A symmetric dielectric slab guides TE and TM modes with different effective indices, yet TE$_n$ and TM$_n$ share the same cut-off thickness. An electron in a square well does the same when the barrier mass is changed. Below are the bound levels of a well 240 meV deep, for two deliberately extreme barrier masses, calculated with constant masses, unlimited barriers and no in-plane motion. In panel (a), follow the dashed and solid curves of each $n$ back to the dotted line.

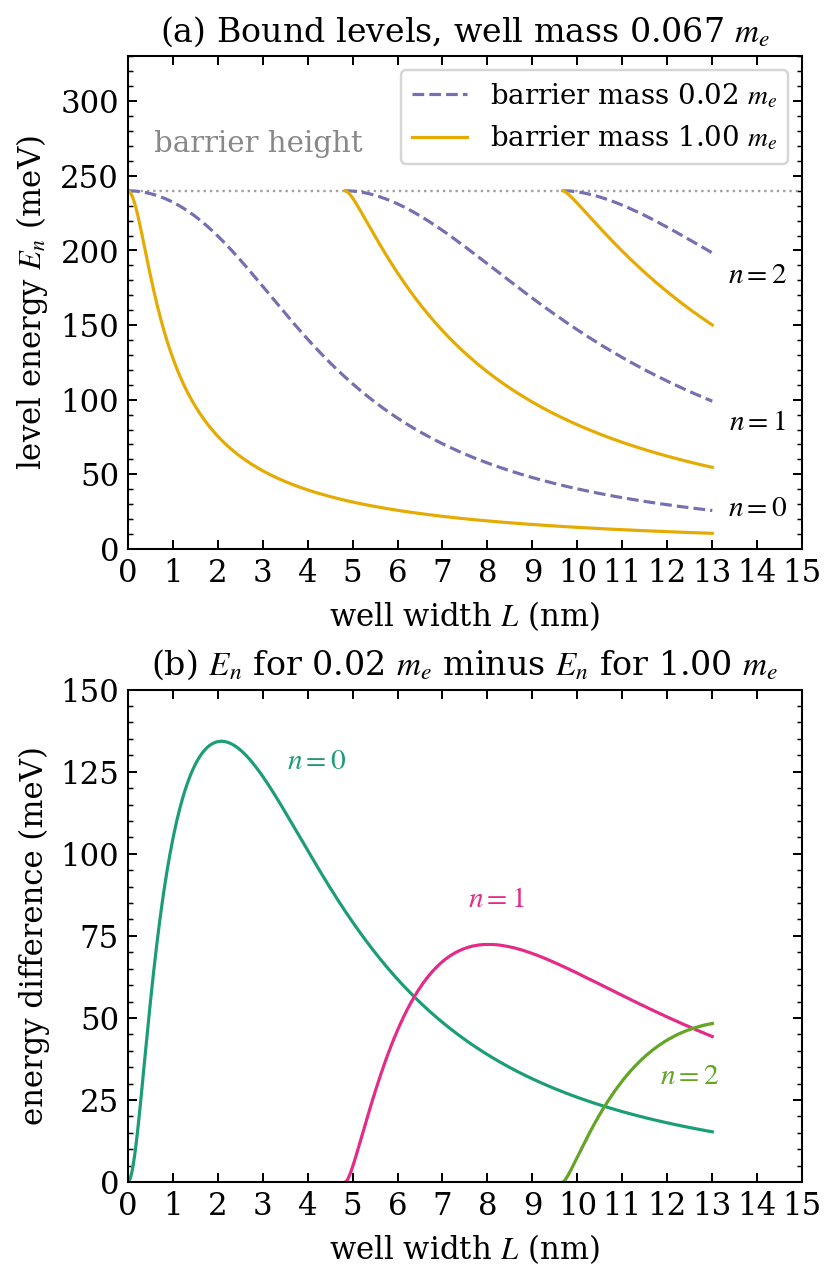

Each pair starts from a common point. At threshold the outside solution is flat, so its slope is zero whatever weight the interface condition gives it. The core must then hold a whole number of half-waves at the threshold energy, which is the barrier height. That height and the well mass fix the wavelength; the barrier mass does not enter. In the slab, the two indices and the vacuum wavelength fix the transverse wavelength at cut-off, and the weight that drops out is what distinguishes the polarizations.

**The dictionary**

Let $E$ be the level energy, $V_0$ the well depth and $L$ its width. For a slab of thickness $d$, let $n_1$ and $n_2$ be the core and cladding indices, and $N$ the effective index of a mode at vacuum wavelength $\lambda$. With $u$ equal to half the transverse phase across the core, and $u_0$ its value at threshold, even states of both systems obey

$$\tan u = r\,\frac{\sqrt{u_0^2-u^2}}{u},$$

and odd states have $-\cot u$ on the left. Only $r$ differs:

- electron, with $\psi$ and $\psi'/m$ continuous: $r=\sqrt{m_w/m_b}$, from the well and barrier masses;
- TE: $r=1$;
- TM: $r=(n_1/n_2)^2$.

The dashed curves have $r=\sqrt{0.067/0.02}=1.83$. A slab with $n_1=1.96$ and $n_2=1.45$, roughly silicon nitride in silica, has the same $r$ for TM. The dashed curves are therefore also its TM dispersion curves, once the axes are relabelled:

$$N^2=n_1^2-(n_1^2-n_2^2)\frac{E}{V_0},\qquad \frac{d}{d_1}=\frac{L}{L_1}.$$

Here $L_1=4.84$ nm is the width at which the $n=1$ pair enters, and $d_1=\lambda/\bigl(2\sqrt{n_1^2-n_2^2}\bigr)$ is the corresponding cut-off of the slab. At $\lambda=1.55$ µm, $d_1=0.588$ µm.

**A beat length from the level diagram**

Take a slab 0.97 µm thick. It corresponds to a well of 8.0 nm, where panel (a) has two dashed levels, hence two TM modes. The upper one lies near 190 meV, so

$$N_1^2=3.842-1.739\times\frac{190}{240}=2.465,\qquad N_1=1.57.$$

Now read the lower dashed curve at the same width and convert it in the same way to $N_0$. If both modes are excited, their interference pattern repeats along the slab after

$$\Lambda=\frac{\lambda}{N_0-N_1}.$$

Your reading should lead to about 5.5 µm. An error of 3 meV in either level shifts this by only a few per cent, so a ruler on the figure is enough for a first layout of a two-mode device.

**Bracketing the other polarization**

No TE curve is drawn, but its place is known. At fixed width and depth, a level rises with $r$. The solid curves have $r=0.26$, so TE, with $r=1$, lies between solid and dashed for every $n$. Panel (b) is thus an upper bound on the TE–TM separation, expressed in the energy units of the well.

For the same slab, take the height of the magenta curve at 8 nm, subtract it from 190 meV and convert. The result, 1.73, is a ceiling for the TE$_1$ index; the floor is the TM$_1$ value of 1.57. The bound is loose here, because this width is close to the magenta maximum. It tightens towards cut-off, where the birefringence of each pair must vanish.

**What does not carry over**

The solid curves have no counterpart in an ordinary slab. Guiding in isotropic, non-magnetic dielectrics needs $n_1>n_2$, which keeps $r$ at 1 for TE and above 1 for TM. A well can have $r<1$, because barrier mass and barrier height are separate parameters. GaAs between Al$_{0.3}$Ga$_{0.7}$As barriers, with masses of about 0.067 and 0.09 $m_e$, has $r=0.86$: just beyond TE, on the side away from TM.

The tails differ too, even where the eigenvalues coincide. In the slab, the outside decay constant is $(2\pi/\lambda)\sqrt{N^2-n_2^2}$, which gives TM$_1$ a decay length of 0.41 µm, or 0.42 core thicknesses. For the electron it is $\sqrt{2m_b(V_0-E)}/\hbar$, and the barrier mass enters a second time. The matching level, 50 meV below the barrier top, decays over 6.2 nm, or 0.77 well widths. The ratio of these two relative lengths is $r$ itself.

Inside the core, then, the electron wave function and the TM magnetic field have the same shape. Outside, the electron reaches 1.83 times farther in units of core width. Effective indices and beat lengths can be taken from the level diagram; confinement factors and the coupling between neighbouring guides need the slab's own tail.